**Student:** Why isn't a crystallisation front simply latent heat over heat capacity hotter than its surroundings?

**Lecturer:** Heat is lost. Take an infinite film, isothermal across its thickness, on a substrate at $T_0>0$. A planar front advances at constant speed $v>0$, releasing heat $L$ per volume. Heat capacity per volume $c$, diffusivity $a$ and linear loss rate $G$ are constant and equal in both phases. With $\theta=T-T_0$, $\xi=x-vt$ and $\Delta=L/c$,

$$a\theta''+v\theta'-G\theta=-v\Delta\,\delta(\xi).$$

Linearity makes $\theta\propto\Delta$, and $a$ and $G$ form one speed, $v_*=2\sqrt{aG}$. The scaled front temperature $f=(T_i-T_0)/\Delta$ is therefore a function of $w=v/v_*$.

**Student:** Dimensions don't give that function.

**Lecturer:** The decaying solutions are $e^{k_+\xi}$ behind and $e^{k_-\xi}$ ahead, with $k_\pm=(-v\pm\sqrt{v^2+4aG})/(2a)$. Continuity and the slope jump, $a(k_+-k_-)(T_i-T_0)=v\Delta$, give

$$T_i=T_0+\frac Lc\frac{v}{\sqrt{v^2+4aG}},\qquad f=\frac{w}{\sqrt{1+w^2}}.$$

For small $v$ or large $aG$, $f\simeq w-w^3/2$. For large $v$ or small $aG$, $f\simeq1-1/(2w^2)$, approaching your answer. The leading terms cross at $w=1$.

**Student:** But I can't choose $v$.

**Lecturer:** Steady speeds solve $v=u(T_i)$. Assume the growth law $u\propto e^{-E/k_BT}$ with $E>0$. Define $T_a=T_0+\Delta$, $u_a=u(T_a)$, $r=\Delta/T_a$ and $\beta=E\Delta/(k_BT_a^2)$. Then

$$\ln\frac{v}{u_a}=-\frac{\beta(1-f)}{1-r(1-f)}.$$

Three groups remain: $\beta$, $r$ and $v_*/u_a$. Iterating once about each limit gives:

- Weak loss, $v_*\to0$: $v\simeq u_a[1-\beta v_*^2/(2u_a^2)]$.
- Strong loss, $v_*\to\infty$: $v\simeq u_0[1+\beta u_0/((1-r)^2v_*)]$, with $u_0=u(T_0)$.
- Small $\beta$: $v\simeq u_a[1-\beta(1-f)/(1-r(1-f))]$, with $f$ evaluated at $w=u_a/v_*$.

**Student:** So the speed falls smoothly as loss grows?

**Lecturer:** Not necessarily. Invert: $v_*=u(T_i)\sqrt{1-f^2}/f$ runs from infinity to zero over $0<f<1$ and is stationary where

$$\beta f(1-f^2)=[1-r(1-f)]^2.$$

The left side is at most $2\beta/(3\sqrt3)$ and the right at least $(1-r)^2$, so $\beta<\tfrac{3\sqrt3}{2}(1-r)^2$ guarantees a unique speed. The left side is concave and the right convex, allowing at most two stationary points. With two, three speeds coexist for $v_*$ between its local minimum and maximum. At the maximum, $G=G_c$, the two faster solutions merge and disappear.

**Student:** Surely that happens at the crossover $w=1$?

**Lecturer:** Take large $\beta$, with $\epsilon=1-f$ of order $1/\beta$:

$$\ln\frac{v_*}{u_a}=-\beta\epsilon+\tfrac12\ln2\epsilon+\tfrac34\epsilon-\beta r\epsilon^2+O(\beta^{-2}).$$

The first two terms peak at $\epsilon=1/(2\beta)$. Inserting this throughout gives

$$G_c\simeq\frac{u_a^2}{4ea\beta}\left[1+\frac{3-2r}{4\beta}\right].$$

To leading order the fast front ends at $v=u_a/\sqrt e$ and $w=\sqrt\beta$, above the thermal crossover.

**Student:** And for amorphous germanium on glass?

**Lecturer:** Take a model film of thickness $d$ = 1000 nm at $T_0$ = 500 K. Assign both phases crystalline germanium's compiled conductivity, $ac$ = 58 W/(m K) (Ioffe Institute). Assume $c$ = 2 J/(cm³ K), $L$ = 800 J/cm³, $E$ = 1 eV, $u_a$ = 15 m/s and a conductance to the glass $h$ = 10 W/(cm² K), so $G=h/(cd)$.

The model has $\Delta$ = 400 K, $v_*$ = 2.41 m/s, $\beta$ = 5.73 and $r$ = 0.444. Its steady solutions are:

| Branch | $v$ (m/s) | $T_i$ (K) |
|---|---|---|
| Slow | 4.99 × 10⁻⁴ | 500.1 |
| Middle | 2.56 | 791.6 |
| Fast | 13.8 | 894.0 |

Thinning raises $G$, so the fast branch ends at $d_c=h/(cG_c)$ = 363 nm, where $w$ = 2.16. The large-$\beta$ formula gives 402 nm at leading order and 368 nm with its correction.

The plot below shows the $v_*$ at which a front of scaled temperature $f$ is steady, for $\beta$ = 5.73, $r$ = 0.444 and $u_a$ = 15 m/s, together with the leading large-$\beta$ form $u_a\sqrt{2\epsilon}\,e^{-\beta\epsilon}$, meant for $f$ near 1. The model film's line, $v_*$ = 2.41 m/s, cuts the exact curve three times: at the slow front on the far left edge, then at the middle and fast fronts. Thinning lifts the line until the two faster solutions merge at the local maximum, $v_*$ = 3.99 m/s and $f$ = 0.907, on the hot side of the crossover $w=1$.

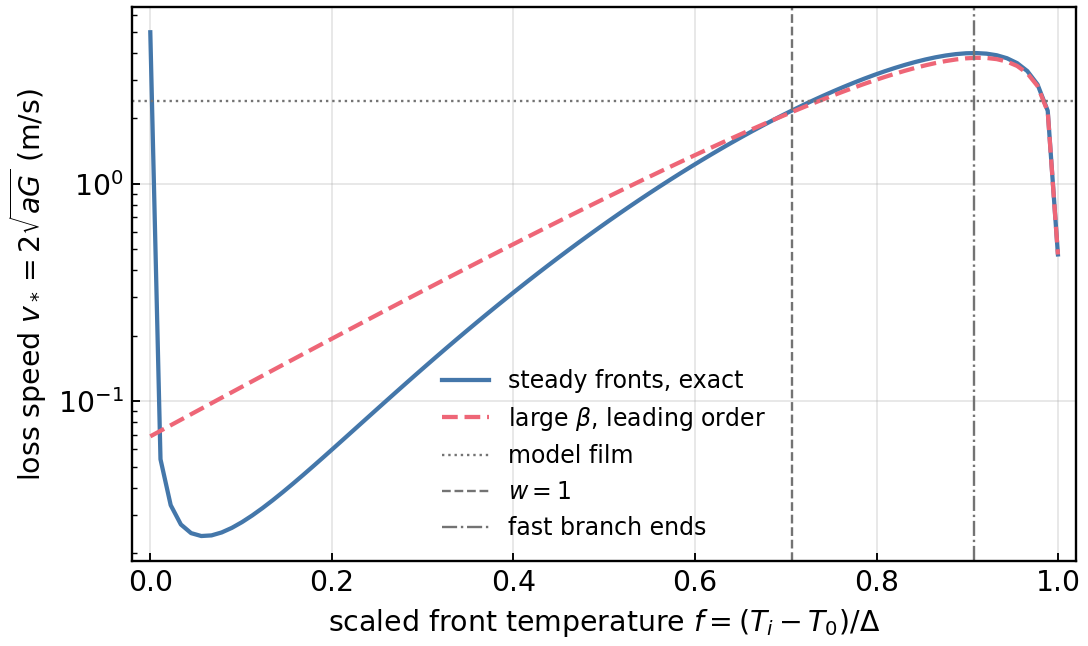

